\section{Response of the transmission coefficient of a Cu adatom to a change of conditions}

A Cu adatom is released with a thermal velocity at the bridge site of Cu(100), midway between two neighbouring hollows. Its coupling to the substrate can send it back across the bridge. The transmission coefficient $\kappa(t)$ is the net flux carried by the trajectories that are on the product side at time $t$, divided by the one-way flux at the moment of release. The question is whether $\kappa$ rises or falls, at which times, and by how much, when one of the following is doubled:
\begin{enumerate}
\item[(a)] the temperature;
\item[(b)] the squared couplings between adatom and substrate;
\item[(c)] the barrier height;
\item[(d)] the mass of the adatom;
\item[(e)] the mass of the substrate atoms;
\item[(f)] the memory time of the friction, at fixed static friction;
\item[(g)] both masses together.
\end{enumerate}

\subsection{The model}

The motion is classical. The coordinate $x$ of the adatom, of mass $m$, runs along the line joining the two hollows, with the bridge site at $x=0$ and the product side at $x>0$. The substrate is a set of harmonic modes with coordinates $y_j$, common mass $M$, force constants $k_j$ and frequencies $\omega_j=\sqrt{k_j/M}$, coupled linearly to $x$ with constants $c_j$. The energy is
\begin{equation}
E=\frac{m\dot x^2}{2}+V(x)+\sum_j\left[\frac{M\dot y_j^2}{2}+\frac{k_j}{2}\Big(y_j-\frac{c_jx}{k_j}\Big)^2\right].
\label{eq:energy}
\end{equation}
Integration of the Boltzmann weight over the $y_j$ gives a factor independent of $x$, so $V$ is the potential of mean force. It is held fixed when the substrate parameters are changed. We take $V=\tfrac12E_b[1+\cos(2\pi x/a)]$, with barrier height $E_b$ and hollows at $x=\pm a/2$. Its curvature is $-m\omega_b^2$ at the bridge and $+m\omega_b^2$ in the hollows, where
\begin{equation}
\omega_b=\frac{2\pi}{a}\sqrt{\frac{E_b}{2m}} .
\label{eq:wb}
\end{equation}
The released adatom is taken to move on the parabola $E_b-\tfrac12m\omega_b^2x^2$, continued to all $x$. Every statement about $\kappa$ below rests on this premise.

Each mode is a driven oscillator. Solving its equation of motion with $x(0)=0$ and integrating by parts gives
\begin{equation}
y_j(t)-\frac{c_jx(t)}{k_j}=y_j(0)\cos\omega_jt+\frac{\dot y_j(0)}{\omega_j}\sin\omega_jt-\frac{c_j}{k_j}\int_0^t\cos[\omega_j(t-t')]\,\dot x(t')\,dt' .
\end{equation}
The force of the mode on the adatom is $c_j$ times this expression. The sum over modes yields the generalized Langevin equation
\begin{equation}
\ddot x=\omega_b^2x-\int_0^t g(t-t')\,\dot x(t')\,dt'+\xi(t),\qquad
g(t)=\sum_j\frac{c_j^2}{mk_j}\cos\omega_jt ,
\label{eq:gle}
\end{equation}
in which $m\xi$ collects the terms that contain the initial values of the modes.

At release the modes are in equilibrium at temperature $T$ with the adatom held at $x=0$, and the velocity $v=\dot x(0)$ is drawn independently from the Maxwell distribution. Equipartition gives $\langle y_j(0)^2\rangle=k_BT/k_j$ and $\langle\dot y_j(0)^2\rangle=k_BT/M$. Hence $\xi$ is Gaussian, has zero mean and is independent of $v$, and
\begin{equation}
\langle v^2\rangle=\frac{k_BT}{m},\qquad
\langle\xi(t)\xi(t')\rangle=\frac{k_BT}{m}\,g(t-t') .
\label{eq:fdt}
\end{equation}

\subsection{The transmission coefficient in closed form}

With $h$ the unit step function, the definition of $\kappa$ reads
\begin{equation}
\kappa(t)=\frac{\langle v\,h(x(t))\rangle}{\langle v\,h(v)\rangle}.
\end{equation}
A hat denotes the Laplace transform, $\hat g(s)=\int_0^\infty e^{-st}g(t)\,dt$. We define the response function $\chi(t)$ and a companion function $X(t)$ by
\begin{equation}
\hat\chi(s)=\frac{1}{s^2+s\hat g(s)-\omega_b^2},\qquad
X(t)=1+\omega_b^2\int_0^t\chi(t')\,dt' ,
\label{eq:chi}
\end{equation}
so that $\chi(0)=0$ and $\dot\chi(0)=1$. The solution of Eq.~\eqref{eq:gle} is then
\begin{equation}
x(t)=v\,\chi(t)+\int_0^t\chi(t')\,\xi(t-t')\,dt' .
\label{eq:solution}
\end{equation}

This is linear in Gaussian variables, so $v$ and $x(t)$ are jointly Gaussian with zero mean. The mean of $v$ at given $x$ is therefore $x\langle vx\rangle/\langle x^2\rangle$. Averaging it over $x>0$ gives $\langle v\,h(x)\rangle=\langle vx\rangle/\sqrt{2\pi\langle x^2\rangle}$, and in the same way $\langle v\,h(v)\rangle=\sqrt{\langle v^2\rangle/2\pi}$. Thus $\kappa$ is the correlation coefficient of the initial velocity and the later position. Equations~\eqref{eq:fdt} and \eqref{eq:solution} give $\langle vx\rangle=(k_BT/m)\chi$ and $\langle x^2\rangle=(k_BT/m)(\chi^2+N)$, so that
\begin{equation}
\kappa(t)=\frac{\chi}{\sqrt{\chi^2+N}},\qquad
N(t)=\int_0^t\!\!\int_0^t\chi(t')\,\chi(t'')\,g(t'-t'')\,dt'\,dt'' .
\label{eq:corr}
\end{equation}
Here $\chi^2$ measures the spread of positions inherited from the initial velocity, and $N$ measures the spread added by the random force.

The double integral can be eliminated. Equation~\eqref{eq:chi} implies $(s+\hat g)\hat\chi=(1+\omega_b^2\hat\chi)/s=\hat X$, which in the time domain is
\begin{equation}
\dot\chi(t)+\int_0^t g(t-t')\,\chi(t')\,dt'=X(t).
\end{equation}
Since $g$ is even, $\dot N=2\chi(t)\int_0^tg(t-t')\chi(t')\,dt'=2\chi\,(X-\dot\chi)$. It follows that
\begin{equation}
\frac{d}{dt}\big(\chi^2+N\big)=2\chi X=\frac{1}{\omega_b^2}\frac{d}{dt}X^2 .
\end{equation}
Integration from $t=0$, where $\chi=N=0$ and $X=1$, gives $\chi^2+N=(X^2-1)/\omega_b^2$, and therefore
\begin{equation}
\kappa(t)=\frac{\omega_b\,\chi(t)}{\sqrt{X(t)^2-1}}\qquad(t>0).
\label{eq:kappa}
\end{equation}
This holds for any kernel of the form in Eq.~\eqref{eq:gle}. Without coupling, $\omega_b\chi=\sinh\omega_bt$ and $X=\cosh\omega_bt$, and $\kappa=1$ at every time.

\subsection{Exponential memory: the initial decay and the plateau}

From here on the modes form a continuum, in which the weights $c_j^2/(mk_j)$ in a frequency interval $d\omega$ add up to $(2\gamma/\pi)\,d\omega/(1+\omega^2\tau^2)$. The kernel is then
\begin{equation}
g(t)=Ke^{-|t|/\tau},\qquad
\hat g(s)=\frac{\gamma}{1+s\tau},\qquad \gamma=K\tau ,
\label{eq:kernel}
\end{equation}
with memory time $\tau$ and static friction $\gamma$. By Eq.~\eqref{eq:energy}, $mK=\sum_jc_j^2/k_j$ is the force constant that the substrate adds to the motion of the adatom when the $y_j$ are frozen.

At short times $\chi=t+O(t^3)$ and $g=K(1-|t|/\tau)+O(t^2)$. The double integral in Eq.~\eqref{eq:corr} becomes $N=Kt^4/4-Kt^5/(15\tau)+O(t^6)$, and expansion of $(1+N/\chi^2)^{-1/2}$ gives
\begin{equation}
\kappa(t)=1-\frac{Kt^2}{8}+\frac{Kt^3}{30\,\tau}+O(t^4).
\label{eq:short}
\end{equation}
The curve starts at 1, and its initial loss is set by $K$. The barrier frequency is absent from the terms shown.

The long-time behaviour follows from the poles of $\hat\chi$. The function $s^2+s\hat g(s)$ increases from zero without bound for $s>0$, so there is one positive pole $\lambda$, the root of the Grote--Hynes equation
\begin{equation}
\lambda^2+\frac{\gamma\lambda}{1+\lambda\tau}=\omega_b^2 .
\label{eq:gh}
\end{equation}
Multiplied by $1+s\tau$, the denominator of $\hat\chi$ is a cubic, which factorizes as
\begin{equation}
(s^2-\omega_b^2)(1+s\tau)+\gamma s=\tau(s-\lambda)(s^2+2\alpha s+q),\qquad
\alpha=\frac{\lambda+1/\tau}{2},\quad q=\frac{\omega_b^2}{\lambda\tau}.
\end{equation}
Both $\alpha$ and $q$ are positive, so the other two poles have negative real parts. At long times $\chi$ grows as $e^{\lambda t}$ and $X/\chi\to\omega_b^2/\lambda$. Equation~\eqref{eq:kappa} then tends to the plateau
\begin{equation}
\kappa_\infty=\frac{\lambda}{\omega_b}.
\end{equation}

Dividing Eq.~\eqref{eq:gh} by $\omega_b^2$ shows that the plateau depends on two pure numbers, $R$ and $W$:
\begin{equation}
\kappa_\infty^2+R\,\theta=1,\qquad
\theta=\frac{\kappa_\infty W}{1+\kappa_\infty W},\qquad
R=\frac{K}{\omega_b^2},\quad W=\omega_b\tau .
\label{eq:plateau}
\end{equation}
The number $R$ is the ratio of the frozen-substrate force constant $mK$ to the barrier force constant $m\omega_b^2=2\pi^2E_b/a^2$, and it contains neither mass. The number $W$ is the memory time in units of $1/\omega_b$. The fraction $\theta=\lambda\hat g(\lambda)/K$, which lies between 0 and 1, is the part of the frozen restraint that acts on a motion growing at the rate $\lambda$.

The residue of $\hat\chi$ at $s=\lambda$ is $\lambda/(\omega_b^2D)$, where
\begin{equation}
D=2\kappa_\infty^2+(1-\kappa_\infty^2)(1-\theta).
\label{eq:D}
\end{equation}
The growing term of $X$ is therefore $e^{\lambda t}/D$. There is no constant term, because $\hat\chi(0)=-1/\omega_b^2$ makes $\hat X$ regular at $s=0$. The conditions $X(0)=1$ and $\dot X(0)=0$ fix the decaying terms:
\begin{equation}
X(t)=\frac{e^{\lambda t}}{D}+e^{-\alpha t}\left\{\Big(1-\frac1D\Big)\cos\Omega t+\Big[\alpha\Big(1-\frac1D\Big)-\frac{\lambda}{D}\Big]\frac{\sin\Omega t}{\Omega}\right\},
\label{eq:X}
\end{equation}
with $\Omega^2=q-\alpha^2$. For $\Omega^2<0$ the functions $\cos\Omega t$ and $\sin(\Omega t)/\Omega$ become $\cosh|\Omega|t$ and $\sinh(|\Omega|t)/|\Omega|$. Together with $\chi=\dot X/\omega_b^2$, Eqs.~\eqref{eq:kappa} and \eqref{eq:X} give the whole curve.

Three further premises turn the plateau into a hopping rate: $E_b\gg k_BT$, the initial hollow is harmonic and in thermal equilibrium, and an adatom that has left the barrier stays in the hollow towards which it moves. The rate over one bridge is then the transition-state rate multiplied by $\kappa_\infty$,
\begin{equation}
\Gamma=\kappa_\infty\,\frac{\omega_b}{2\pi}\,e^{-E_b/k_BT}=\frac{\lambda}{2\pi}\,e^{-E_b/k_BT}.
\label{eq:rate}
\end{equation}

\subsection{Predictions by reasoning}

The left side of the first of Eqs.~\eqref{eq:plateau} increases with $\kappa_\infty$. A change that raises the product $R\theta$ at fixed $\kappa_\infty$ must therefore lower the root, and a change that lowers the product must raise it. At fixed $\kappa_\infty$, multiplying $W$ by a factor greater than 1 raises $\theta$, but by less than that factor. These two facts settle the sign of each response of the plateau, and Eq.~\eqref{eq:short} settles the early response.

\paragraph{(a) Temperature.} The initial velocity and the random force both scale as $\sqrt T$. By Eq.~\eqref{eq:solution} every trajectory is magnified by the same factor, which leaves the sign of $x(t)$ unchanged. At fixed potential and kernel the whole curve $\kappa(t)$ stays the same, and the rate rises through its Boltzmann factor.

\paragraph{(b) Coupling.} Doubling each $c_j^2$ doubles $K$ and $\gamma$ at fixed $\tau$. The early loss $1-\kappa$ doubles. Since $R$ doubles at fixed $W$, the plateau falls.

\paragraph{(c) Barrier height.} Doubling $E_b$ at fixed $a$ multiplies $\omega_b$ by $\sqrt2$ and leaves the kernel alone, so the early loss is unchanged at leading order. The ratio $R$ is halved, while $W$ grows by $\sqrt2$ and raises $\theta$ by less than $\sqrt2$. The product falls and the plateau rises.

\paragraph{(d) Adatom mass.} Doubling $m$ halves $K$ and divides $\omega_b$ by $\sqrt2$. The early loss is halved. The ratio $R$ is unchanged and $W$ falls: the heavier adatom moves more slowly, and the substrate has more time to relax around it. The plateau rises.

\paragraph{(e) Substrate mass.} Doubling $M$ at fixed $k_j$ and $c_j$ divides every $\omega_j$ by $\sqrt2$, which turns $g(t)$ into $g(t/\sqrt2)$. Thus $K$ is unchanged, while $\tau$ and $\gamma$ grow by $\sqrt2$. The early loss is unchanged at leading order. Since $W$ rises at fixed $R$, the plateau falls.

\paragraph{(f) Memory time at fixed static friction.} Doubling $\tau$ at fixed $\gamma$ halves $K$, and with it the early loss. The ratio $R$ is halved, while the doubling of $W$ raises $\theta$ by less than a factor of 2. The plateau rises. Comparison with (e) shows that a longer memory lowers the plateau when $K$ is held fixed and raises it when $\gamma$ is held fixed.

\paragraph{(g) Both masses.} Doubling $m$ and $M$ together is equivalent, in Eq.~\eqref{eq:energy}, to stretching time by $\sqrt2$. The new curve is the old one evaluated at $t/\sqrt2$. The early loss is halved, but $R$, $W$ and the plateau are unchanged.

\medskip
The sizes follow from differentiating Eq.~\eqref{eq:plateau}. With $d\ln\theta=(1-\theta)(d\ln\kappa_\infty+d\ln W)$ and $R\theta=1-\kappa_\infty^2$, we have
\begin{equation}
2\kappa_\infty^2\,d\ln\kappa_\infty+(1-\kappa_\infty^2)\big[d\ln R+(1-\theta)(d\ln\kappa_\infty+d\ln W)\big]=0 .
\end{equation}
The coefficient of $d\ln\kappa_\infty$ is the $D$ of Eq.~\eqref{eq:D}, so
\begin{equation}
d\ln\kappa_\infty=-S\,\big[d\ln R+(1-\theta)\,d\ln W\big],\qquad
S=\frac{1-\kappa_\infty^2}{D}>0 .
\label{eq:response}
\end{equation}
For each change we define the exponent $n$ as the derivative of $\ln\kappa_\infty$ with respect to the logarithm of the quantity changed. To first order in the logarithms, a doubling multiplies the plateau by $2^n$. Table~\ref{tab:reason} lists the exponents. Because $0<\theta<1$, the coupling has the largest exponent in magnitude, the barrier height outweighs either mass, and the two masses have equal and opposite exponents.

\begin{table}[ht]
\centering
\caption{Predicted responses to a doubling. A prime marks a value after the change. The ratio $K'/K$ is the predicted factor on the early loss $1-\kappa$.}
\label{tab:reason}
\begin{tabular}{lccccc}
\hline
Doubled & $K'/K$ & $R'/R$ & $W'/W$ & Plateau & $n$\\
\hline
(a) temperature & $1$ & $1$ & $1$ & unchanged & $0$\\
(b) squared couplings & $2$ & $2$ & $1$ & falls & $-S$\\
(c) barrier height & $1$ & $1/2$ & $\sqrt2$ & rises & $(1+\theta)S/2$\\
(d) adatom mass & $1/2$ & $1$ & $1/\sqrt2$ & rises & $(1-\theta)S/2$\\
(e) substrate mass & $1$ & $1$ & $\sqrt2$ & falls & $-(1-\theta)S/2$\\
(f) $\tau$ at fixed $\gamma$ & $1/2$ & $1/2$ & $2$ & rises & $\theta S$\\
(g) both masses & $1/2$ & $1$ & $1$ & unchanged & $0$\\
\hline
\end{tabular}
\end{table}

\subsection{The responses calculated}

The reference adatom is $^{63}$Cu, with $m=62.93$~amu, at $T=300$~K. We assume a barrier $E_b=0.5$~eV, a hop length $a=0.25$~nm and a static friction $\gamma=10\ \mathrm{ps}^{-1}$. We also assume that the memory time is the inverse Debye frequency, $\tau=\hbar/(k_BT_D)$, and use the compiled Debye temperature of bulk Cu, $T_D=343$~K (listed by Wikipedia). The numbers that follow are those of this model.

These inputs give $\omega_b=15.6\ \mathrm{ps}^{-1}$, $\tau=22.3$~fs, $R=1.85$ and $W=0.347$. The root of Eq.~\eqref{eq:plateau} is $\kappa_\infty=0.778$, which corresponds to a growth time $1/\lambda=82.6$~fs. At this root $\theta=0.212$, $D=1.52$ and $S=0.259$. Table~\ref{tab:plateau} compares the first-order estimate $2^n\kappa_\infty$ with the root $\kappa_\infty'$ found after each change, and gives the change of the rate from Eq.~\eqref{eq:rate}.

\begin{table}[ht]
\centering
\caption{Plateau and rate of the model after each doubling. The reference plateau is $0.778$.}
\label{tab:plateau}
\begin{tabular}{lcccc}
\hline
Doubled & $n$ & $2^n\kappa_\infty$ & $\kappa_\infty'$ & $\ln(\Gamma'/\Gamma)$\\
\hline
(a) temperature & $0$ & $0.778$ & $0.778$ & $9.67$\\
(b) squared couplings & $-0.259$ & $0.651$ & $0.601$ & $-0.259$\\
(c) barrier height & $0.157$ & $0.868$ & $0.852$ & $-18.90$\\
(d) adatom mass & $0.102$ & $0.835$ & $0.829$ & $-0.284$\\
(e) substrate mass & $-0.102$ & $0.725$ & $0.719$ & $-0.080$\\
(f) $\tau$ at fixed $\gamma$ & $0.055$ & $0.809$ & $0.816$ & $0.047$\\
(g) both masses & $0$ & $0.778$ & $0.778$ & $-0.347$\\
\hline
\end{tabular}
\end{table}

Every plateau moves in the predicted direction. The estimate departs most from the root in case (b), where the sensitivity itself grows during the change: $S$ goes from $0.259$ to $0.511$. In cases (c) and (d) the plateau rises while the rate falls, because the loss in the transition-state factor exceeds the gain in transmission.

Table~\ref{tab:time} follows the same changes at finite times, using Eqs.~\eqref{eq:kappa} and \eqref{eq:X}. We choose $t_1=10$~fs, shorter than the memory time, and $t_2=100$~fs, longer than the reference growth time. For the reference model the loss $1-\kappa(t_1)$ is $0.497$ percent, and the terms shown in Eq.~\eqref{eq:short} give $0.494$ percent.

\begin{table}[ht]
\centering
\caption{Early loss and intermediate value of the transmission coefficient of the model after each doubling.}
\label{tab:time}
\begin{tabular}{lccc}
\hline
Doubled & $K'/K$ & $[1-\kappa'(t_1)]/[1-\kappa(t_1)]$ & $\kappa'(t_2)$\\
\hline
reference and (a) & $1$ & $1$ & $0.841$\\
(b) squared couplings & $2$ & $1.998$ & $0.701$\\
(c) barrier height & $1$ & $0.996$ & $0.873$\\
(d) adatom mass & $1/2$ & $0.501$ & $0.906$\\
(e) substrate mass & $1$ & $1.034$ & $0.806$\\
(f) $\tau$ at fixed $\gamma$ & $1/2$ & $0.530$ & $0.883$\\
(g) both masses & $1/2$ & $0.518$ & $0.885$\\
\hline
\end{tabular}
\end{table}

Each ratio of early losses lies within a tenth of its predicted value $K'/K$. In cases (e), (f) and (g) the ratio exceeds $K'/K$, as the cubic term of Eq.~\eqref{eq:short} requires for a longer $\tau$. At $t_2$ the changes (b) to (f) have shifted $\kappa$ in the same direction as they shift the plateau. Cases (c) and (g) show that the early decay and the plateau respond separately. The higher barrier alters the early loss by less than one percent and raises the plateau, whereas the doubling of both masses about halves the early loss and leaves the plateau where it was.

Curves of $\kappa(t)$ that start together end apart: (c) and (e) first follow the reference and then settle above and below it, while (g) starts with (d) but ends on the reference plateau $\kappa_\infty=0.778$. The curves follow from Eqs.~\eqref{eq:kappa} and \eqref{eq:X} for the reference model, with $R=1.85$ and $W=0.347$, and for the doublings (b) to (e) and (g), each applied to the reference model separately.

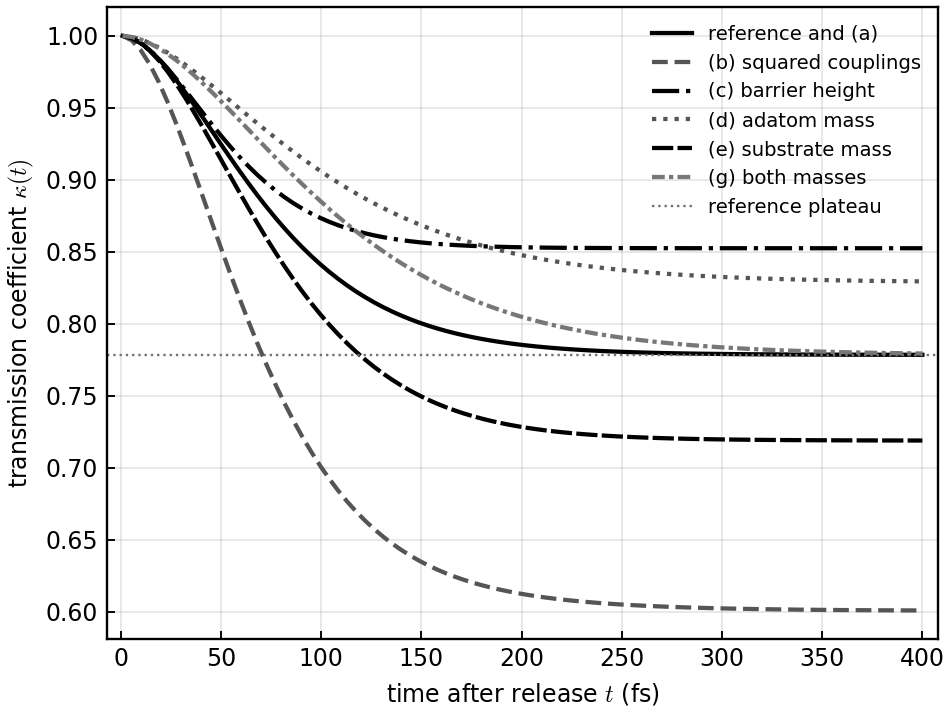

\subsection{A small and a large change of mass}

The transition-state factor in Eq.~\eqref{eq:rate} varies as $m^{-1/2}$. Adding the exponent of case (d) and using Eq.~\eqref{eq:D} gives
\begin{equation}
\frac{\partial\ln\Gamma}{\partial\ln m}=-\frac12+\frac{(1-\theta)S}{2}=-\frac{\kappa_\infty^2}{D}.
\label{eq:isotope}
\end{equation}
Since $D>2\kappa_\infty^2$ at nonzero coupling, this exponent lies between $-1/2$ and $0$. Friction weakens the isotope effect and cannot reverse it. In the reference model the exponent is $-0.398$.

For the replacement of the adatom by $^{65}$Cu, of mass $64.93$~amu, the exponent of case (d) predicts a rise of the plateau by $0.319$ percent. Solving Eq.~\eqref{eq:plateau} again gives $0.318$ percent. The transition-state rate falls by $1.55$ percent, and the rate $\Gamma$ falls by $1.24$ percent.

An unlimited increase of the substrate mass sends $W\to\infty$ at fixed $R$. With the modes frozen, the curvature of the energy \eqref{eq:energy} along $x$ at the bridge is $m\omega_b^2(R-1)$. For $R<1$ the adatom still sits on a barrier, so the plateau should remain finite. For $R>1$ it sits in a well until the substrate moves, so the plateau should vanish.

Equation~\eqref{eq:plateau} confirms both predictions. For $R<1$ it gives $\kappa_\infty^2>1-R$, so that $\kappa_\infty W\to\infty$ and $\theta\to1$. For $R>1$ it gives $\theta<1/R$, which bounds $\kappa_\infty W$ by $1/(R-1)$, so that $\kappa_\infty\to0$ and $\theta\to1/R$. Hence, as $W\to\infty$,
\begin{equation}
\kappa_\infty\to\sqrt{1-R}\quad(R<1),\qquad
\kappa_\infty\sim\frac{1}{(R-1)\,W}\quad(R>1).
\end{equation}
The reference model has $R>1$. Its plateau falls as $M^{-1/2}$ in this limit, and the isotope exponent of Eq.~\eqref{eq:isotope} tends to zero. With the doubled barrier of case (c), $R=0.927$ is below 1. The same increase of the substrate mass then lowers the plateau towards $0.270$, and the isotope exponent tends to the transition-state value $-1/2$.